# Tethered residue after UV scission and wet development: a wrong estimate and its repair

## 1. Model and conventions

- A diblock copolymer consists of a block that stays on the wafer and a short removable PMMA block.
- Each removable block has $N$ = 80 units of equal mass, numbered $1,\dots,N$ from the junction.
- Bond $j$ joins unit $j$ to unit $j+1$, with $j=1,\dots,N-1$. The junction joins unit 1 to the other block. It is not counted among these bonds, and it stays intact.
- UV exposure breaks each of the $N-1$ bonds with the same probability $p$, independently of the others. No new bonds form. Write $q=1-p$.
- Wet development removes every detached piece and nothing else.
- $L$ is the number of units still tethered to the other block. Angle brackets denote the average over chains.

Wanted: the mean tethered fraction, by number of units or equally by mass,

$$f=\frac{\langle L\rangle}{N}.$$

Formulas with $p$ in a denominator hold for $0<p\le 1$. The unexposed block is the limit $p\to0$. "Many cuts" means $Np\gg1$.

The working point is an assumed scission probability $p$ = 0.02. All numerical results belong to this model block and are not measured properties of PMMA.

## 2. The wrong attempt

**This attempt is wrong. Its result (W4) is not the tethered fraction of the model.**

**Line 1.** Take a free chain and ignore its ends. Start at the first unit of a fragment and walk along the chain. The fragment has length $G=k$ if $k-1$ intact bonds are followed by a broken one:

$$P(G=k)=p\,q^{k-1},\qquad k=1,2,3,\dots \tag{W1}$$

**Line 2.** Differentiating the geometric series gives $\sum_{k\ge1}k\,q^{k-1}=1/(1-q)^2$. The mean fragment length is therefore

$$\langle G\rangle=\sum_{k=1}^{\infty}k\,p\,q^{k-1}=\frac1p. \tag{W2}$$

**Line 3.** Argue that the tethered piece is one more fragment, and give it the same mean length:

$$\langle L\rangle=\langle G\rangle=\frac1p\qquad\text{(wrong)}. \tag{W3}$$

**Line 4.** Divide by the block length:

$$f_{\mathrm w}=\frac{1}{Np}\qquad\text{(wrong)}. \tag{W4}$$

Wrong answer at the working point: 50 units stay tethered, or 62.5 % of the block.

## 3. The symptom

A block cannot leave more units than it had, and unit 1 stays. Hence $1\le L\le N$ for each chain, and a correct formula must obey

$$\frac1N\le f\le 1. \tag{1}$$

The wrong answer at the working point lies inside these bounds, so that one number does not expose the fault. Varying $p$ and $N$ does.

- **More residue than polymer.** Lower the scission probability to an assumed 0.01. Then (W3) leaves 100 units of a block that has 80, and (W4) gives $f_{\mathrm w}$ = 1.25. The upper bound in (1) is violated for every $p<1/N$, here for $p$ below 0.0125.
- **No exposure.** For $p\to0$ nothing is cut, so $f$ must tend to 1. Instead $f_{\mathrm w}$ diverges.
- **A block of one unit.** For $N=1$ there is no breakable bond, so $L=1$ at every $p$. Line (W3) gives $1/p$.

The opposite limit gives no warning. At $p=1$ every bond breaks and unit 1 remains, so $f=1/N$, and (W4) agrees.

The three failures share one feature: the length in (W3) does not depend on $N$. The attempt has lost the information that the block ends.

## 4. The faulty line

The faulty line is **(W3)**. Lines (W1) and (W2) are correct for a chain that continues without end, where each fragment is terminated by a broken bond. The tethered piece can terminate in two ways: at a broken bond, or at the free end of the block.

To measure the difference, continue the block beyond unit $N$ with fictitious units whose bonds also break with probability $p$. The run from unit 1 to the first break then has the length $G$ of (W1). The real tethered piece is the part of this run that lies within the block:

$$L=\min(G,N). \tag{2}$$

The run overshoots the block when bonds $1,\dots,N$ of the continued chain are all intact, the last of them being fictitious:

$$P(G>N)=\sum_{k=N+1}^{\infty}p\,q^{k-1}=q^N.$$

With $k=N+m$, the mean number of fictitious units in the run is

$$\langle G-L\rangle=\sum_{m=1}^{\infty}m\,p\,q^{N+m-1}=q^N\sum_{m=1}^{\infty}m\,p\,q^{m-1}=\frac{q^N}{p}. \tag{3}$$

Line (W3) counts these units as residue. At the working point 19.9 % of the runs overshoot, and the fictitious units average 9.93 per chain.

## 5. The mended derivation

### Count unit by unit

Let $I_k=1$ if unit $k$ is tethered and $I_k=0$ otherwise, so that $L=\sum_{k=1}^{N}I_k$.

Unit $k$ is tethered when the $k-1$ bonds between it and unit 1 are all intact. The bonds are independent, so

$$\langle I_k\rangle=q^{k-1}.$$

For $k=1$ this gives 1, as the intact junction requires. The mean of a sum is the sum of the means, whether or not the terms are correlated. The sum stops at the last unit of the block:

$$\langle L\rangle=\sum_{k=1}^{N}q^{k-1}=\frac{1-q^N}{p}. \tag{4}$$

Equation (4) replaces (W3). Dividing by $N$,

$$\boxed{f=\frac{1-(1-p)^N}{Np}} \tag{5}$$

This holds for blocks of one length $N$, independent scission with one probability $p$, an intact junction, no new bonds, and complete removal of the detached pieces. The finite-length correction missing from (W4) is the factor $1-q^N$.

Subtracting the fictitious units (3) from the mean run (W2) gives $1/p-q^N/p$, which is (4) again.

### Distribution of the tethered length

By (2), all runs with $G\ge N$ collapse onto $L=N$:

$$P(L=k)=\begin{cases}p\,q^{k-1}, & 1\le k\le N-1,\\ q^{N-1}, & k=N.\end{cases} \tag{6}$$

The first branch sums to $1-q^{N-1}$, so the distribution is normalised. The second branch describes uncut blocks. It carries no factor $p$, because no bond has to break to end the piece.

Uncut blocks contribute $Nq^{N-1}$ to $\langle L\rangle$, so their share of the residue is $q^{N-1}/f$. At the working point they make up 20.3 % of the chains and hold 40.5 % of the residue.

### The symptom is gone

- **Bounds.** The sum in (4) has $N$ terms between 0 and 1, and the first equals 1. Thus (1) holds at every $p$.
- **One unit.** For $N=1$, (4) gives $\langle L\rangle=1$.
- **Monotonicity.** For $N\ge2$ each term after the first falls as $p$ rises. So $f$ decreases strictly, from 1 at $p\to0$ to $1/N$ at $p=1$.
- **Few cuts.** Inserting $q^{k-1}=1-(k-1)p+O(p^2)$ into (4) gives

$$f=1-\frac{N-1}{2}\,p+O(p^2). \tag{7}$$

- **Many cuts.** Since $1-p\le e^{-p}$, the correction obeys $q^N\le e^{-Np}$. Hence $f/f_{\mathrm w}=1-q^N\to1$ as $Np\to\infty$. The expression $1/(Np)$ is the many-cut limit of (5).

## 6. The free chain, with its ends kept

The fragment argument can be repaired as well. A free chain of $N$ units with $K$ cuts has $K+1$ fragments, of mean length $N/(K+1)$. The number of cuts is binomial with $N-1$ trials and mean $(N-1)p$.

Average this mean length over chains. Use $\frac{N}{K+1}\binom{N-1}{K}=\binom{N}{K+1}$, put $m=K+1$, and apply the binomial theorem:

$$\left\langle\frac{N}{K+1}\right\rangle=\sum_{K=0}^{N-1}\binom{N}{K+1}p^Kq^{N-1-K}=\frac1p\sum_{m=1}^{N}\binom Nm p^mq^{N-m}=\frac{1-q^N}{p}. \tag{8}$$

This equals (4). The mean fragment length of a finite free chain gives the tethered length when it is formed chain by chain and then averaged.

The order of averaging matters. Pooling the fragments of all chains and dividing total units by total fragments gives the length $N/(\langle K\rangle+1)$. Used as the tethered length, this would give

$$f_{\mathrm{pool}}=\frac{1}{1+(N-1)p}. \tag{9}$$

Pooling weights a chain by its number of fragments, whereas each chain supplies one tethered piece. The function $1/(K+1)$ is strictly convex, so Jensen's inequality gives $f_{\mathrm{pool}}<f$ for $N\ge2$ and $0<p<1$.

Expression (9) satisfies the bounds (1), yet its initial slope is $-(N-1)$, twice that of (7). At the working point it gives 0.388, against $f$ = 0.501. Satisfying the bounds is necessary but not sufficient.

## 7. Size of the error for $N$ = 80

From (W4) and (5), the absolute and relative errors of the wrong attempt are

$$f_{\mathrm w}-f=\frac{q^N}{Np},\qquad \varepsilon=\frac{f_{\mathrm w}-f}{f}=\frac{q^N}{1-q^N}. \tag{10}$$

Both are positive for $0<p<1$: the slip overestimates the residue.

At the working point, $p$ = 0.02:

- Wrong: 50 tethered units, $f_{\mathrm w}$ = 0.625.
- Correct: 40.1 tethered units, $f$ = 0.501.
- The excess is 12.4 % of the original block, and the residue is overestimated by **24.8 %**.

For a range of assumed scission probabilities:

| $p$ | Mean cuts $(N-1)p$ | $f_{\mathrm w}$ (wrong) | $f$ (correct) | $\varepsilon$ in % |
|---|---|---|---|---|
| 0.005 | 0.395 | 2.50 | 0.826 | 203 |
| 0.01 | 0.790 | 1.25 | 0.691 | 81.0 |
| 0.02 | 1.58 | 0.625 | 0.501 | 24.8 |
| 0.05 | 3.95 | 0.250 | 0.246 | 1.68 |
| 0.1 | 7.90 | 0.125 | 0.125 | 0.0219 |

**Range of the many-cut form.** Require $\varepsilon\le\delta$ for a chosen tolerance $\delta$. By (10) this means $q^N\le\delta/(1+\delta)$, or

$$p\ge p_\delta=1-\left(\frac{\delta}{1+\delta}\right)^{1/N}. \tag{11}$$

For $\delta$ = 0.01 the threshold is $p_\delta$ = 0.0561, which corresponds to 4.43 cuts per block on average. Between $p=1/N$ and $p_\delta$ the wrong formula respects the bounds (1) and still misses this tolerance.

Compared with the correct fraction $f$, the wrong $f_{\mathrm w}$ lies too high and the pooled $f_{\mathrm{pool}}$ too low, as the plot against $p$ for $N$ = 80 shows on logarithmic axes. The straight line $f_{\mathrm w}$ exceeds the whole block below $p=1/N$ = 0.0125, whereas $f$ levels off towards 1. Above $p_\delta$ = 0.0561 the two agree to within 1 %, while $f_{\mathrm{pool}}$ closes its gap to $f$ more slowly.

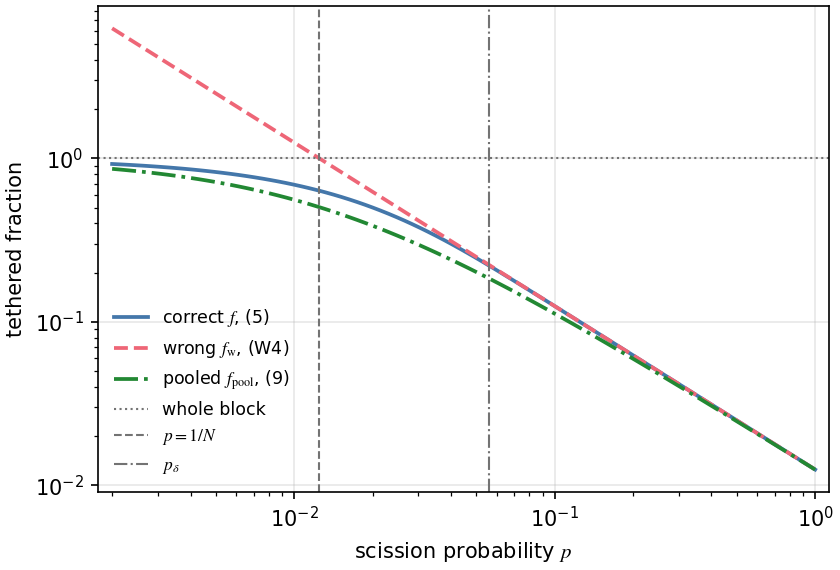

**Role of the block length.** At fixed $p$, the error (10) falls as $N$ grows. An assumed longer block of 400 units at the working point has $\varepsilon$ = 0.0309 %, against 24.8 % for the short block.

## 8. Effect on the exposure dose

Assume first-order scission in the dose $D$, with a constant dose scale $D_0$:

$$\frac{dq}{dD}=-\frac{q}{D_0},\quad q(0)=1\qquad\Longrightarrow\qquad D=-D_0\ln(1-p).$$

Choose a target residue $f_*$ with $1/N<f_*<1$. The wrong formula asks for $p_{\mathrm w}=1/(Nf_*)$. The correct probability $p_*$ is the root of $f(p_*)=f_*$ with $f$ from (5), and it is unique because $f$ decreases strictly.

Since $f(p_{\mathrm w})<f_{\mathrm w}(p_{\mathrm w})=f_*$, it follows that $p_*<p_{\mathrm w}$. The slip therefore prescribes too high a dose. In the relative excess, $D_0$ cancels:

$$\frac{D_{\mathrm w}}{D_*}-1=\frac{\ln(1-p_{\mathrm w})}{\ln(1-p_*)}-1. \tag{12}$$

| Target $f_*$ | $p_{\mathrm w}$ (wrong) | $p_*$ (correct) | Excess dose in % |
|---|---|---|---|
| 0.75 | 0.0167 | 0.00765 | 119 |
| 0.5 | 0.0250 | 0.0201 | 25.0 |
| 0.25 | 0.0500 | 0.0491 | 1.86 |

For the model block, the excess dose shrinks as the target residue is lowered through these three values. At $f_*$ = 0.75 the slip more than doubles the dose; at $f_*$ = 0.25 it adds 1.86 %.